\section*{Midpoint overvoltage and avalanche-free capacitance of a GaN cascode}

\subsection*{Problem}

A normally-on GaN transistor is stacked on a normally-off silicon MOSFET. The GaN source and the silicon drain form the midpoint M. The GaN gate is tied to the silicon source, which is ground, and a capacitor $C_x$ may be added from M to ground. The GaN threshold is $V_{\mathrm{th}}=-20\,\mathrm{V}$. At each turn-off the load current raises the GaN drain monotonically to $V_D=400\,\mathrm{V}$. The switching frequency is $f=500\,\mathrm{kHz}$.

The devices are models with these assumed, voltage-independent parameters: silicon avalanche voltage $V_{\mathrm{av}}=30\,\mathrm{V}$, silicon output capacitance $C_{\mathrm{oss,Si}}=250\,\mathrm{pF}$, GaN gate-source capacitance $C_{\mathrm{gs,GaN}}=150\,\mathrm{pF}$ and GaN drain-source capacitance $C_{\mathrm{ds}}=20\,\mathrm{pF}$. No other capacitance is attached to M, and the connections have no inductance. The GaN channel is a short circuit above threshold and an open circuit below it. The silicon channel is off, with its gate held at ground, and avalanche clamps M at $V_{\mathrm{av}}$. Leakage is zero in parts (a) to (d).

\begin{enumerate}
\item[(a)] Find the midpoint voltage and decide whether the silicon avalanches for $C_x=0$.
\item[(b)] Find the smallest $C_x$ that avoids avalanche.
\item[(c)] For $C_x=0$, find the avalanche charge and power, and the voltage across the GaN channel when a falling drain voltage makes it conduct again.
\item[(d)] Check $C_x=820\,\mathrm{pF}$ for thresholds down to $-22\,\mathrm{V}$ and drain voltages up to $480\,\mathrm{V}$.
\item[(e)] With that capacitor and the nominal voltages, find how long M stays below $V_{\mathrm{av}}$ if an assumed constant net leakage $I_L=500\,\mathrm{nA}$ flows into it after turn-off.
\end{enumerate}

\subsection*{Solution, in comments}

\paragraph{Why the count starts at $|V_{\mathrm{th}}|$.}
Let $v_D$ and $v_M$ be the instantaneous drain and midpoint voltages relative to ground. The GaN gate-source voltage is $-v_M$, so the channel conducts while $v_M<|V_{\mathrm{th}}|$. During this stage the load current charges M through the channel, which short-circuits $C_{\mathrm{ds}}$. At cut-off, therefore,
\begin{equation}
v_D=v_M=|V_{\mathrm{th}}|,
\label{eq:start}
\end{equation}
and $C_{\mathrm{ds}}$ is uncharged. If $|V_{\mathrm{th}}|$ exceeded $V_{\mathrm{av}}$, the clamp would stop M short of cut-off, whatever the value of $C_x$. We take $|V_{\mathrm{th}}|<V_{\mathrm{av}}<V_D$, as the data do. The margin left for any further rise is
\begin{equation}
\Delta V=V_{\mathrm{av}}-|V_{\mathrm{th}}|=10\,\mathrm{V}.
\end{equation}

\paragraph{Which capacitances count.}
Both gates are at ground, so three capacitances lie in parallel between M and ground:
\begin{equation}
C_L=C_0+C_x,\qquad C_0=C_{\mathrm{oss,Si}}+C_{\mathrm{gs,GaN}}=400\,\mathrm{pF}.
\end{equation}
A GaN gate-drain capacitance runs from the drain to ground without touching M. It takes a share of the load current but does not enter the current balance at M.

\paragraph{Why M keeps rising after cut-off.}
With both channels off and no avalanche, the displacement current through $C_{\mathrm{ds}}$ flows on into $C_L$. Kirchhoff's current law at M reads
\begin{equation}
C_{\mathrm{ds}}\frac{d(v_D-v_M)}{dt}=C_L\frac{dv_M}{dt}.
\label{eq:node}
\end{equation}
Integrate from the state \eqref{eq:start} to the final voltages $V_D$ and $V_M$. The left side gives the charge passed through the drain-source capacitance,
\begin{equation}
Q_{\mathrm{ds}}=C_{\mathrm{ds}}(V_D-V_M),
\label{eq:charge}
\end{equation}
and the right side gives $C_L(V_M-|V_{\mathrm{th}}|)$. Hence
\begin{equation}
V_M=|V_{\mathrm{th}}|+\frac{Q_{\mathrm{ds}}}{C_{\mathrm{oss,Si}}+C_{\mathrm{gs,GaN}}+C_x}.
\label{eq:mid}
\end{equation}
Time has dropped out: a slower drain edge leads to the same $V_M$.

\paragraph{The charge depends on the answer: part (a).}
Equation \eqref{eq:mid} is implicit, because $Q_{\mathrm{ds}}$ contains $V_M$. Inserting \eqref{eq:charge} and collecting terms gives
\begin{equation}
V_M=|V_{\mathrm{th}}|+\frac{C_{\mathrm{ds}}}{C_{\mathrm{ds}}+C_L}\,\bigl(V_D-|V_{\mathrm{th}}|\bigr).
\label{eq:divider}
\end{equation}
The capacitive divider acts on the part of the drain swing that follows cut-off. For $C_x=0$,
\begin{equation}
V_M=20\,\mathrm{V}+\frac{20\,\mathrm{pF}}{420\,\mathrm{pF}}\times 380\,\mathrm{V}=38.1\,\mathrm{V}.
\end{equation}
This unclamped value exceeds $V_{\mathrm{av}}$, so the silicon avalanches before the drain reaches $V_D$.

\paragraph{Turning the voltage limit into a capacitance: part (b).}
Avalanche is avoided if $V_M\le V_{\mathrm{av}}$; at equality M reaches the clamp without passing charge through it. By \eqref{eq:divider} the condition is $C_{\mathrm{ds}}(V_D-|V_{\mathrm{th}}|)\le(C_{\mathrm{ds}}+C_L)\Delta V$. Subtracting $C_{\mathrm{ds}}\Delta V$ from both sides leaves
\begin{equation}
Q_{\mathrm{ds}}^{*}\equiv C_{\mathrm{ds}}(V_D-V_{\mathrm{av}})\le C_L\,\Delta V.
\end{equation}
Here $Q_{\mathrm{ds}}^{*}$ is the charge \eqref{eq:charge} evaluated at $V_M=V_{\mathrm{av}}$, and $C_L\Delta V$ is the charge that M can take up within its margin. Solving for the added capacitor,
\begin{equation}
C_x\ge C_{x,\min}=\frac{Q_{\mathrm{ds}}^{*}}{V_{\mathrm{av}}-|V_{\mathrm{th}}|}-C_{\mathrm{oss,Si}}-C_{\mathrm{gs,GaN}}.
\label{eq:cond}
\end{equation}
A negative right side means that no capacitor is needed. With the data, $Q_{\mathrm{ds}}^{*}=20\,\mathrm{pF}\times 370\,\mathrm{V}=7.40\,\mathrm{nC}$, and
\begin{equation}
C_{x,\min}=\frac{7.40\,\mathrm{nC}}{10\,\mathrm{V}}-400\,\mathrm{pF}=340\,\mathrm{pF}.
\end{equation}

\paragraph{Which charge belongs in the condition.}
Adding $C_x$ lowers $V_M$ and so raises the charge \eqref{eq:charge}. Reusing the charge of the unclamped solution in part (a), $7.24\,\mathrm{nC}$, would give $324\,\mathrm{pF}$, which is too small. Using $C_{\mathrm{ds}}V_D$ would give $400\,\mathrm{pF}$, which is sufficient and exceeds the minimum by $C_{\mathrm{ds}}V_{\mathrm{av}}/\Delta V=60\,\mathrm{pF}$.

\paragraph{Where the surplus goes: part (c).}
Equation \eqref{eq:divider} also relates the instantaneous voltages between cut-off and clamping. For $C_x=0$, M reaches $V_{\mathrm{av}}$ at the drain voltage
\begin{equation}
V_1=V_{\mathrm{av}}+\frac{C_0}{C_{\mathrm{ds}}}\,\Delta V=230\,\mathrm{V}.
\end{equation}
From then on $v_M$ is fixed, $C_0$ takes no more charge, and the current through $C_{\mathrm{ds}}$ passes through the avalanching junction. Its integral is
\begin{equation}
Q_{\mathrm{av}}=C_{\mathrm{ds}}(V_D-V_1)=Q_{\mathrm{ds}}^{*}-C_0\,\Delta V=3.40\,\mathrm{nC}.
\end{equation}
This charge falls through the constant voltage $V_{\mathrm{av}}$ once per cycle, so the energy and mean power dissipated in avalanche are
\begin{equation}
E_{\mathrm{av}}=V_{\mathrm{av}}Q_{\mathrm{av}}=102\,\mathrm{nJ},\qquad
P_{\mathrm{av}}=fE_{\mathrm{av}}=51\,\mathrm{mW}.
\end{equation}

\paragraph{What the avalanche leaves behind.}
Let the external circuit pull the drain down while the silicon channel is still off. M leaves the clamp, and \eqref{eq:node} holds again. By the time $v_M$ is back at $|V_{\mathrm{th}}|$, the charge $C_0\Delta V$ has been withdrawn from both $C_0$ and $C_{\mathrm{ds}}$. The latter still holds $Q_{\mathrm{ds}}^{*}-C_0\Delta V=Q_{\mathrm{av}}$, so the GaN channel begins to conduct with
\begin{equation}
v_D-v_M=\frac{Q_{\mathrm{av}}}{C_{\mathrm{ds}}}=\frac{3.40\,\mathrm{nC}}{20\,\mathrm{pF}}=170\,\mathrm{V}
\end{equation}
across it. When \eqref{eq:cond} is met, the voltages instead retrace \eqref{eq:divider} to the state \eqref{eq:start}, and the channel begins to conduct at zero voltage.

\paragraph{What a small margin costs: part (d).}
By \eqref{eq:cond}, the cascode at the nominal drain voltage would need no capacitor for $|V_{\mathrm{th}}|\le V_{\mathrm{av}}-Q_{\mathrm{ds}}^{*}/C_0=11.5\,\mathrm{V}$. At the given threshold the requirement changes at the rates
\begin{equation}
\frac{\partial C_{x,\min}}{\partial|V_{\mathrm{th}}|}=\frac{Q_{\mathrm{ds}}^{*}}{(\Delta V)^2}=74\,\mathrm{pF/V},\qquad
\frac{\partial C_{x,\min}}{\partial V_D}=\frac{C_{\mathrm{ds}}}{\Delta V}=2\,\mathrm{pF/V}.
\end{equation}
Both expressions are positive throughout $|V_{\mathrm{th}}|<V_{\mathrm{av}}<V_D$, so the worst case combines the most negative threshold with the highest drain voltage:
\begin{equation}
C_{x,\min}=\frac{9\,\mathrm{nC}}{8\,\mathrm{V}}-400\,\mathrm{pF}=725\,\mathrm{pF}.
\end{equation}
The proposed $820\,\mathrm{pF}$ is sufficient. With it, \eqref{eq:divider} gives $V_M=29.4\,\mathrm{V}$ in the worst case and $V_M=26.1\,\mathrm{V}$ at the nominal voltages.

The midpoint voltage falls ever more slowly as capacitance is added, crossing $V_{\mathrm{av}}=30\,\mathrm{V}$ at $C_x=340\,\mathrm{pF}$ for the nominal voltages but only at $725\,\mathrm{pF}$ in the worst case. The curves show \eqref{eq:divider} for $V_{\mathrm{th}}=-20\,\mathrm{V}$, $V_D=400\,\mathrm{V}$ and for $V_{\mathrm{th}}=-22\,\mathrm{V}$, $V_D=480\,\mathrm{V}$, with $C_0=400\,\mathrm{pF}$ and $C_{\mathrm{ds}}=20\,\mathrm{pF}$ held fixed. Where a curve lies above the horizontal line, the silicon avalanches and clamps M at $V_{\mathrm{av}}$ instead.

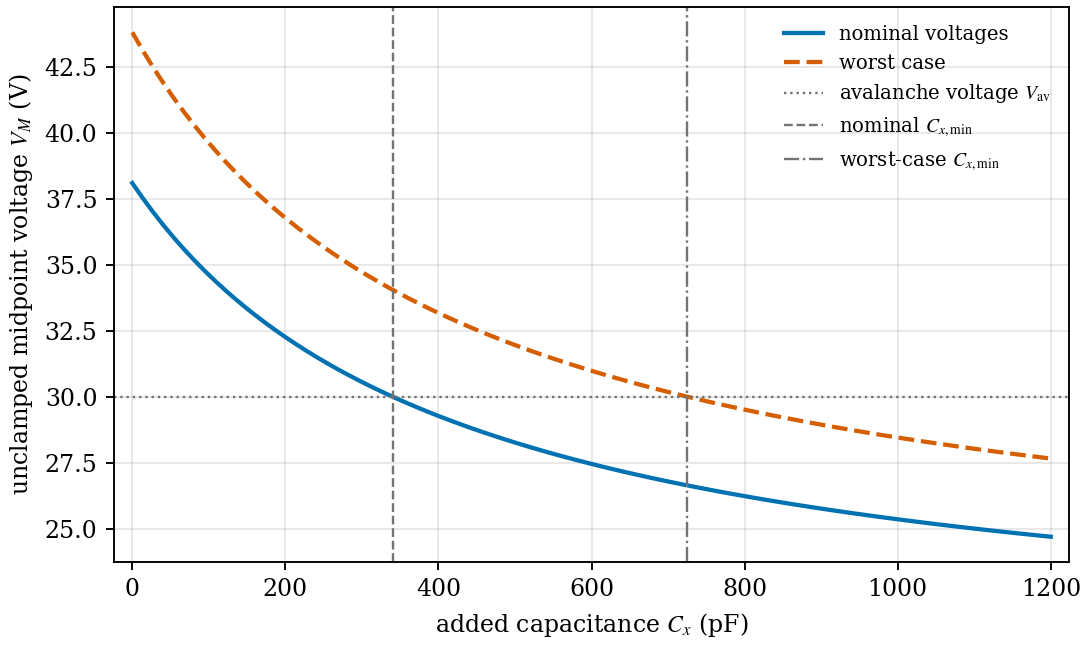

\paragraph{How long the balance lasts: part (e).}
Leakage adds $I_L$ to the left side of \eqref{eq:node}. At fixed drain voltage this gives $(C_L+C_{\mathrm{ds}})\,dv_M/dt=I_L$, so M drifts linearly and reaches the clamp after
\begin{equation}
t_{\mathrm{av}}=\frac{(C_L+C_{\mathrm{ds}})(V_{\mathrm{av}}-V_M)}{I_L}
=\frac{1.24\,\mathrm{nF}\times 3.87\,\mathrm{V}}{500\,\mathrm{nA}}=9.60\,\mathrm{ms}.
\end{equation}
During switching the off interval is shorter than $1/f$, so the drift is below $I_L/[f(C_L+C_{\mathrm{ds}})]=0.806\,\mathrm{mV}$, less than a thousandth of the remaining margin. At the nominal voltages the model cascode with this capacitor is free of avalanche for off intervals up to $t_{\mathrm{av}}$.